# Activation energies at fixed overpotential and fixed cell voltage

Copper wiring metal is deposited on a wafer, and the current is recorded at several temperatures. Its slope in an Arrhenius plot depends on which electrical quantity is held fixed.

## 1. Conventions

- $\Delta\varphi=\varphi_{\text{metal}}-\varphi_{\text{solution}}$ is the Galvani potential difference, and $\eta=\Delta\varphi-\Delta\varphi_{eq}(T)$ is the overpotential. Deposition has $\eta<0$.
- $j$ is the magnitude of the cathodic partial current density:

$$j=k\,\exp\!\left[-\frac{W_0+\alpha F\Delta\varphi}{RT}\right].$$

- $k$, $W_0$ and $\alpha$ do not depend on temperature or potential. Pressure and the composition at the surface are fixed.
- The ideal activation energy is the slope at constant $\Delta\varphi$: $W=-R\,[\partial\ln j/\partial(1/T)]_{\Delta\varphi}=W_0+\alpha F\Delta\varphi$.
- The measurable activation energy is the slope at constant overpotential: $A=-R\,[\partial\ln j/\partial(1/T)]_{\eta}$.

Entropies are counted per mole of electrons, for $\tfrac12\mathrm{Cu}^{2+}+e^-\to\tfrac12\mathrm{Cu}$. Equality of electrochemical potentials gives the chemical Gibbs energy change $\Delta G=-F\Delta\varphi_{eq}$, so

$$\Delta S=-\frac{d\Delta G}{dT}=F\,\frac{d\Delta\varphi_{eq}}{dT}.$$

## 2. Temkin's relation

**Predict:** if $\Delta\varphi_{eq}$ rises with temperature, is $A$ larger or smaller than $W$?

At constant $\eta$, heating then raises $\Delta\varphi$, which slows the cathodic reaction. The current gains less from heating, so $A<W$. For the algebra, use $-R\,d/d(1/T)=RT^2\,d/dT$ and insert $\Delta\varphi=\eta+\Delta\varphi_{eq}(T)$:

$$A=W_0+\alpha F\Delta\varphi-\alpha FT\frac{d\Delta\varphi_{eq}}{dT},$$

$$\boxed{A=W-\alpha T\Delta S}$$

Here $A$ and $W$ belong to the same $T$ and $\Delta\varphi$. At fixed $T$ the entropy term does not contain $\eta$, hence

$$A(\eta)=A(0)+\alpha F\eta .$$

## 3. Dimensional analysis

**Predict:** how many dimensionless groups can be formed from $A$, $W$, $T$, $\Delta S$, $R$ and $\alpha$?

Molar energy and temperature are the two independent dimensions, so six quantities leave four groups: $a=A/RT$, $w=W/RT$, $\sigma=\Delta S/R$ and $\alpha$. The overpotential adds $x=F\eta/RT$. The results become

$$a=w-\alpha\sigma,\qquad a(x)=a(0)+\alpha x .$$

## 4. Regimes of entropy, transfer coefficient and temperature

**Entropy.** Take $W>0$. For small $|\Delta S|$, $A\to W$ with the correction $-\alpha T\Delta S$. For large $|\Delta S|$, $A\to-\alpha T\Delta S$ with the correction $W$. The two terms have equal size at

$$|\Delta S|_\times=\frac{W}{\alpha T}.$$

**Transfer coefficient.** At given $W$, small $\alpha$ gives $A\to W$, again with the correction $-\alpha T\Delta S$. Section 5 takes $0<\alpha<2$. Near the upper end, $A=W-2T\Delta S+(2-\alpha)T\Delta S$. The terms are equal in size at $\alpha_\times=W/(T|\Delta S|)$, if this lies within the range.

**Temperature.** Stop here: with constant $\Delta S$ and fixed $\eta$, which of $A$ and $W$ changes on heating?

$W$ changes at the rate $\alpha F\,d\Delta\varphi_{eq}/dT=\alpha\Delta S$. This cancels the change of $-\alpha T\Delta S$, so $A$ stays constant and

$$W=A+\alpha T\Delta S .$$

For positive $A$ and $\Delta S$, the first term leads at low $T$ and the second at high $T$, with the crossover at $T_\times=A/(\alpha\Delta S)$. The current takes the form

$$j=k\,e^{-\alpha\Delta S/R}\,e^{-A/RT},$$

so the entropy has moved into the prefactor. If $\Delta S$ varies, let $\Delta C=T\,d\Delta S/dT$. Then $(\partial A/\partial T)_\eta=-\alpha\Delta C$. For constant $\Delta C$ the correction is $-\alpha\Delta C\,(T-T_0)$, which reaches the size of $A(T_0)$ at $|T-T_0|=|A(T_0)|/(\alpha|\Delta C|)$.

## 5. Regimes of overpotential

An ammeter reads the net current. Let $y=F|\eta|/RT$ with $\eta<0$, and let the ratio of anodic to cathodic partial current be $e^{-2y}$. This holds for a two-electron reaction whose rate-determining step occurs once, with the other steps in equilibrium. With exchange current density $j_0$,

$$j_{net}=j_0\,e^{\alpha y}\left(1-e^{-2y}\right).$$

**Predict:** does $A_{net}$ approach $A(0)$ as $\eta\to0$?

Differentiating at constant $\eta$ gives

$$A_{net}=A(0)-RT\left[\alpha y+\frac{2y}{e^{2y}-1}\right].$$

- Small $y$: $A_{net}=A(0)-RT\left[1-(1-\alpha)y+\tfrac13y^2+\dots\right]$. The limit is $A(0)-RT$, because the net current becomes $2j_0F|\eta|/RT$ and its factor $1/T$ contributes $-RT$.
- Large $y$: $A_{net}=A(0)-\alpha F|\eta|-2F|\eta|e^{-2y}+\dots$. Temkin's linear law returns, with an exponentially small correction.

The two terms in the bracket are equal at

$$y_\times=\tfrac12\ln\!\left(1+\frac{2}{\alpha}\right).$$

For small $\alpha$ this is $\tfrac12\ln(2/\alpha)+\alpha/4+\dots$; near $\alpha=2$ it is $\tfrac12\ln2+(2-\alpha)/8+\dots$.

## 6. Fixed cell voltage

Connect the copper electrode to a reversible, unpolarised counter electrode at the same temperature, with no ohmic drop. The cell voltage, copper minus counter electrode, is $E=\Delta\varphi-\Delta\varphi_r(T)$, where $\Delta\varphi_r$ includes the metal contacts. Its equilibrium value is $E_{eq}(T)$, so $\eta=E-E_{eq}(T)$.

**Predict:** for $dE_{eq}/dT>0$, which slope is steeper, the one at fixed $E$ or the one at fixed $\eta$?

At fixed $E$, heating makes $\eta$ more negative and adds to the current. Repeating the derivation with $\Delta\varphi=E+\Delta\varphi_r(T)$ gives $A_E=W-\alpha FT\,d\Delta\varphi_r/dT$. At the same state,

$$A_E-A=\alpha FT\,\frac{dE_{eq}}{dT}.$$

The difference vanishes as $dE_{eq}/dT\to0$ and grows linearly with it. It equals $|A|$ in size at $|dE_{eq}/dT|=|A|/(\alpha FT)$.

## 7. Numbers for a model copper line

Take $T=$ 300 K and $\eta=-$0.1 V. The model has these assumed parameters: $\alpha=$ 0.5, $W=$ 60 kJ/mol at $\eta=0$, $d\Delta\varphi_{eq}/dT=$ 0.9 mV/K and $dE_{eq}/dT=$ 0.5 mV/K. Before reading the table, predict the order of $A(0)$, $A(\eta)$ and $A_E$.

| Quantity | Value in the model |
|---|---|
| $\Delta S$ | 86.8 J/(mol K) |
| $\alpha T\Delta S$ | 13.0 kJ/mol |
| $A(0)$ | 47.0 kJ/mol |
| $A(\eta)$ | 42.2 kJ/mol |
| $A_E$ at the same state | 49.4 kJ/mol |
| prefactor $e^{-\alpha\Delta S/R}$ | 0.00540 |

The order is $A(\eta)<A(0)<A_E$: here the cell-voltage term exceeds the lowering by the overpotential.

The crossovers of the model are:

- Entropy against ideal energy at $\eta=0$: $|\Delta S|_\times=$ 400 J/(mol K), above the model's $\Delta S$.
- Overpotential term against entropy term: $|\eta|=T\Delta S/F=$ 0.270 V, independent of $\alpha$.
- Back reaction against overpotential term: $|\eta|_\times=RTy_\times/F=$ 20.8 mV. The chosen overpotential is larger, and the back reaction lowers $A_{net}$ by 8.43 J/mol.

The activation energy $A_{net}$ of the net current is compared with Temkin's linear law $A(\eta)$ for the cathodic partial current, as functions of $|\eta|$ at fixed $T=$ 300 K, $\alpha=$ 0.5 and $A(0)=$ 47.0 kJ/mol. Towards $\eta=0$ the net curve lies lower by $RT$. It first rises with $|\eta|$, passes a shallow maximum near $|\eta|_\times$, and then merges with the falling straight line.

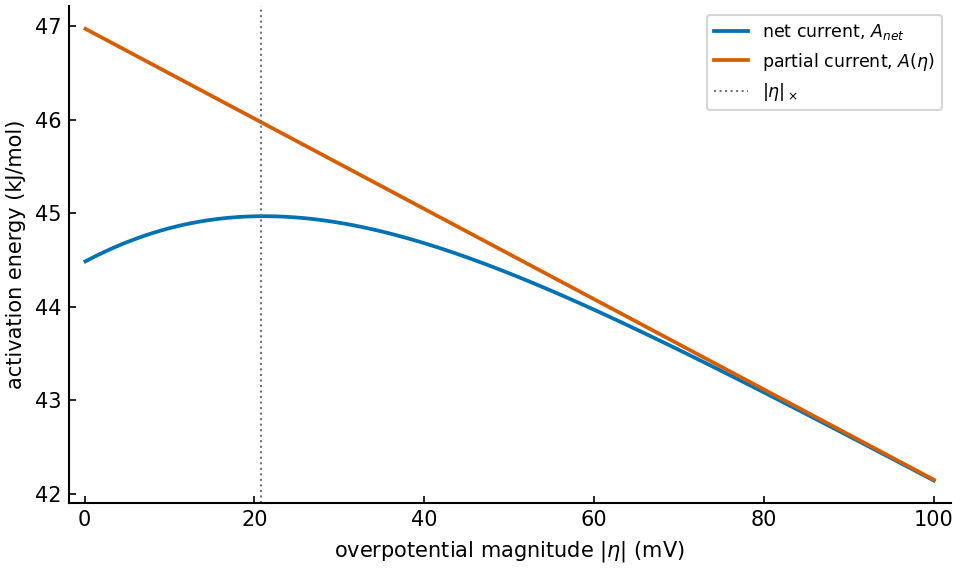

**Last prediction:** between 290 K and 310 K, which cathodic partial current grows by the larger factor?

At fixed $\eta$ the factor is 3.09. At the fixed $E$ that gives the stated $\eta$ at 300 K, it is 3.75. The larger factor belongs to fixed cell voltage, as the positive sign of $dE_{eq}/dT$ requires.